\section{Quarter-power smoothing of a randomly rough wafer by surface diffusion}

A crystal surface with random initial roughness is annealed without deposition or evaporation. Its height $h(\mathbf r,t)$ is measured from the mean plane, with $\mathbf r=(x,y)$ in that plane. The derivation obtains the decay rate of each height mode from surface diffusion, and then sums the modes to find the rms roughness $W(t)$.

\subsection{Premises}

\begin{enumerate}
\item Slopes are small, and the equation of motion is kept to first order in $h$.
\item The surface free energy per projected area is a smooth, isotropic function of slope, $f_0+\tfrac12\tilde\gamma|\nabla h|^2$, with stiffness $\tilde\gamma>0$. It has no cusp at the mean orientation.
\item Matter moves by adatom diffusion alone, with isotropic diffusivity $D$. Attachment and detachment are fast enough to keep the adatom density in local equilibrium with the surface.
\item Thermal noise in the adatom current is set to zero. The randomness lies in the initial surface, and $\langle\cdot\rangle$ denotes the average over initial surfaces.
\item The initial spectrum is flat, with value $S_0$ for $0<q<q_c$ and zero for $q>q_c$. The surface area is taken to infinity at fixed time.
\end{enumerate}

\subsection{Equation of motion}

The free energy is
\begin{equation}
F[h]=\int d^2r\left(f_0+\frac{\tilde\gamma}{2}|\nabla h|^2\right).
\label{eq:F}
\end{equation}
For a variation $\delta h$ on a periodic domain, integration by parts gives
\begin{equation}
\delta F=\tilde\gamma\int d^2r\,\nabla h\cdot\nabla\delta h
=-\tilde\gamma\int d^2r\,(\nabla^2h)\,\delta h .
\end{equation}
One added atom of volume $\Omega$ corresponds to $\int d^2r\,\delta h=\Omega$. The chemical potential per atom, relative to the flat surface, is therefore
\begin{equation}
\mu=\Omega\frac{\delta F}{\delta h}=-\Omega\tilde\gamma\nabla^2h .
\label{eq:mu}
\end{equation}
It is positive at a hilltop, where $\nabla^2h<0$.

Let $n$ be the equilibrium adatom density on the flat surface. Local equilibrium gives the density $n\exp(\mu/k_BT)$, with adatoms treated as a dilute ideal lattice gas. Fick's law then yields, to first order in $\mu/k_BT$,
\begin{equation}
\mathbf j=-D\nabla\left(n e^{\mu/k_BT}\right)
=-\frac{nD}{k_BT}\nabla\mu .
\label{eq:j}
\end{equation}
The number of atoms per projected area changes by $\partial_t h/\Omega$ per unit time. Conservation of atoms requires $\partial_t h=-\Omega\nabla\cdot\mathbf j$. Substitution of \eqref{eq:j} and \eqref{eq:mu} gives
\begin{equation}
\frac{\partial h}{\partial t}=-B\nabla^4h,\qquad
B=\frac{nD\,\Omega^2\tilde\gamma}{k_BT}.
\label{eq:mullins}
\end{equation}
The coefficient $B$ has dimension length$^4$/time.

\subsection{Decay of the spectrum}

On a periodic square of side $L$, write
\begin{equation}
h(\mathbf r,t)=\sum_{\mathbf q}h_{\mathbf q}(t)e^{i\mathbf q\cdot\mathbf r},
\qquad
h_{\mathbf q}=\frac1{L^2}\int d^2r\,h\,e^{-i\mathbf q\cdot\mathbf r}.
\label{eq:fourier}
\end{equation}
Since $\nabla^4e^{i\mathbf q\cdot\mathbf r}=q^4e^{i\mathbf q\cdot\mathbf r}$, each mode obeys $\dot h_{\mathbf q}=-Bq^4h_{\mathbf q}$, so that
\begin{equation}
h_{\mathbf q}(t)=h_{\mathbf q}(0)e^{-Bq^4t}.
\end{equation}
The spectrum is defined as $S(q,t)=L^2\langle|h_{\mathbf q}(t)|^2\rangle$. Squaring the amplitude doubles the exponent:
\begin{equation}
S(q,t)=S_0e^{-2Bq^4t},\qquad 0<q<q_c .
\label{eq:S}
\end{equation}

The mean height is zero, so $h_{\mathbf 0}=0$. Parseval's theorem gives
\begin{equation}
W^2(t)=\left\langle\frac1{L^2}\int d^2r\,h^2\right\rangle
=\frac1{L^2}\sum_{\mathbf q\ne\mathbf 0}S(q,t).
\end{equation}
Each allowed wavevector occupies an area $(2\pi/L)^2$. For $L\to\infty$ the sum becomes
\begin{equation}
W^2(t)=\int\frac{d^2q}{(2\pi)^2}S(q,t)
=\frac{S_0}{2\pi}\int_0^{q_c}dq\,q\,e^{-2Bq^4t}.
\label{eq:Wint}
\end{equation}
This fixes the normalization of $S_0$, which has dimension length$^4$. At $t=0$,
\begin{equation}
W_0^2=\frac{S_0q_c^2}{4\pi}.
\label{eq:W0}
\end{equation}

\subsection{The roughness integral}

For $t>0$ substitute $u=q^2\sqrt{2Bt}$, for which $q\,dq=du/(2\sqrt{2Bt})$. The upper limit becomes
\begin{equation}
X=q_c^2\sqrt{2Bt},
\end{equation}
and \eqref{eq:Wint} becomes
\begin{equation}
W^2(t)=\frac{S_0}{4\pi\sqrt{2Bt}}\int_0^Xdu\,e^{-u^2}
=\frac{S_0}{8\sqrt{2\pi Bt}}\,\mathrm{erf}(X).
\label{eq:Wfull}
\end{equation}
The last step uses $\int_0^Xe^{-u^2}du=(\sqrt\pi/2)\,\mathrm{erf}(X)$.

The cutoff modes have decayed when $X\gg1$. The relative amount removed by the cutoff is $1-\mathrm{erf}(X)$. Since $u/X\ge1$ for $u\ge X$, it is bounded by
\begin{equation}
1-\mathrm{erf}(X)=\frac2{\sqrt\pi}\int_X^\infty du\,e^{-u^2}
<\frac2{\sqrt\pi}\int_X^\infty du\,\frac uX e^{-u^2}
=\frac{e^{-X^2}}{\sqrt\pi\,X}.
\label{eq:bound}
\end{equation}
The bound tends to zero as $X\to\infty$. Hence, for $X\gg1$,
\begin{equation}
\boxed{W^2(t)\simeq\frac{S_0}{8\sqrt{2\pi Bt}},\qquad W(t)\propto t^{-1/4}.}
\label{eq:result}
\end{equation}

The approach to this power law follows from the logarithmic derivative of \eqref{eq:Wfull}. Because $X\propto t^{1/2}$,
\begin{equation}
\frac{d\ln W}{d\ln t}=-\frac14+\frac{X e^{-X^2}}{2\sqrt\pi\,\mathrm{erf}(X)}.
\label{eq:exponent}
\end{equation}
For $X\to0$, $\mathrm{erf}(X)\to2X/\sqrt\pi$ and the two terms cancel, which is the initial plateau $W=W_0$. For $X\to\infty$ the second term vanishes and the exponent is $-1/4$.

\subsection{Consistency of the linearization}

The mean-square slope has the spectrum $q^2S$, so
\begin{equation}
\langle|\nabla h|^2\rangle
=\frac{S_0}{2\pi}\int_0^{q_c}dq\,q^3e^{-2Bq^4t}
=\frac{S_0}{16\pi Bt}\left(1-e^{-X^2}\right).
\label{eq:slope}
\end{equation}
Its initial value is $S_0q_c^4/(8\pi)=W_0^2q_c^2/2$. The integrand decreases with time at every $q>0$, so the rms slope is largest at the start.

The mean-square curvature has the spectrum $q^4S$ and the initial value $S_0q_c^6/(12\pi)=W_0^2q_c^4/3$. It also decreases with time. By \eqref{eq:mu}, the largest rms value of $\mu/k_BT$ is
\begin{equation}
\left(\frac{\mu}{k_BT}\right)_{\rm rms}
=\frac{\Omega\tilde\gamma W_0q_c^2}{\sqrt3\,k_BT}.
\label{eq:murms}
\end{equation}

\subsection{Numerical illustration: a model Ge(001) surface}

Consider a model Ge(001) surface that satisfies the premises and is annealed at $T=1000$ K for $t=600$ s. The initial roughness is prescribed as $W_0=5$ nm, and the shortest wavelength present as $2\pi/q_c=500$ nm. The material parameters are assumed:
\begin{itemize}
\item atomic volume $\Omega=0.02$ nm$^3$;
\item stiffness $\tilde\gamma=1$ J/m$^2$;
\item adatom density $n=0.1$ nm$^{-2}$;
\item adatom diffusivity $D=10^{-5}$ cm$^2$/s.
\end{itemize}

Equation \eqref{eq:mullins} gives $B=2.90 \times 10^{6}$ nm$^4$/s, and \eqref{eq:W0} gives $S_0=1.99 \times 10^{6}$ nm$^4$. The initial rms slope is $0.0444$ and the initial rms value of $\mu/k_BT$ is $6.60 \times 10^{-4}$. Both are small compared with 1, as the linearization requires.

At the end of the anneal $X=9.31$. The cutoff correction to $W^2$ is then less than one part in a million, and \eqref{eq:result} applies:
\begin{equation}
W=\left(\frac{S_0}{8\sqrt{2\pi Bt}}\right)^{1/2}=1.54\ \mathrm{nm}.
\end{equation}
The wavelength at which the spectrum has fallen to $1/e$ of its initial value follows from $2Bq^4t=1$. It is $2\pi(2Bt)^{1/4}=1530$ nm, which is longer than the initial cutoff wavelength. Under the same premises, halving $W$ once more takes a total annealing time of $16t=9600$ s. These values belong to the model with its assumed parameters.

When does the roughness leave its initial plateau and follow the power law? The plot shows $W^2/W_0^2$ from \eqref{eq:Wfull} and from the late-time law \eqref{eq:result} against annealing time, with $T=1000$ K, $W_0=5$ nm, $2\pi/q_c=500$ nm and the material parameters above held fixed. The late-time law crosses the plateau value at $t=\pi/(8Bq_c^4)=5.4$ s; the full curve bends down around this time and then joins the straight line $W^2\propto t^{-1/2}$, which is $W\propto t^{-1/4}$.

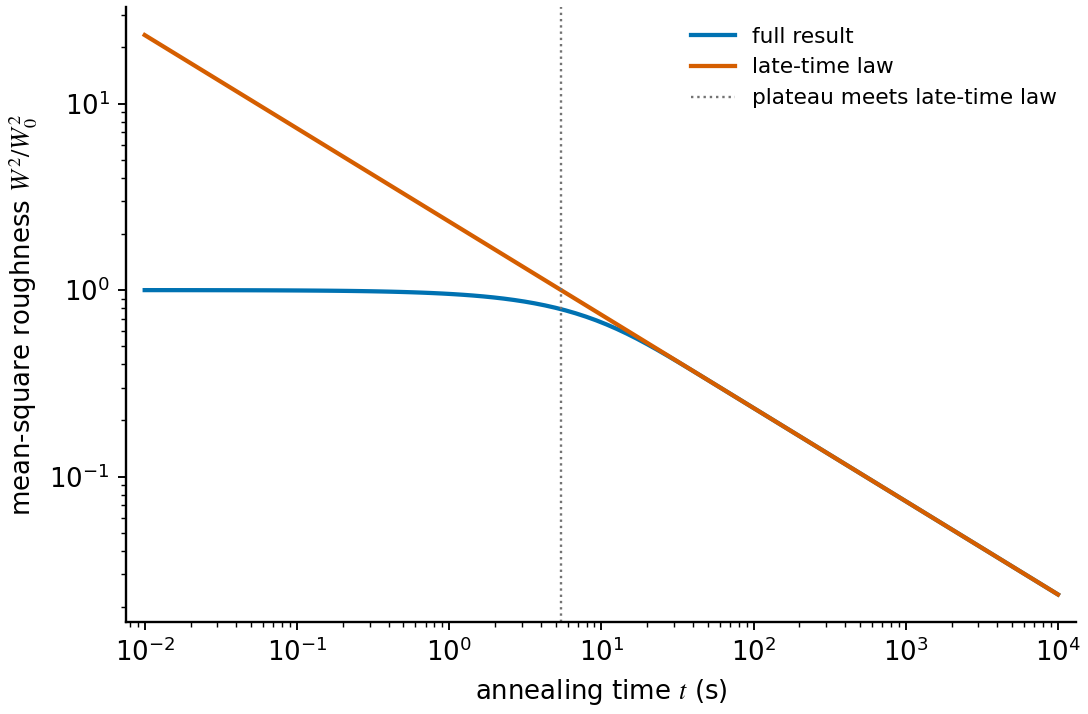

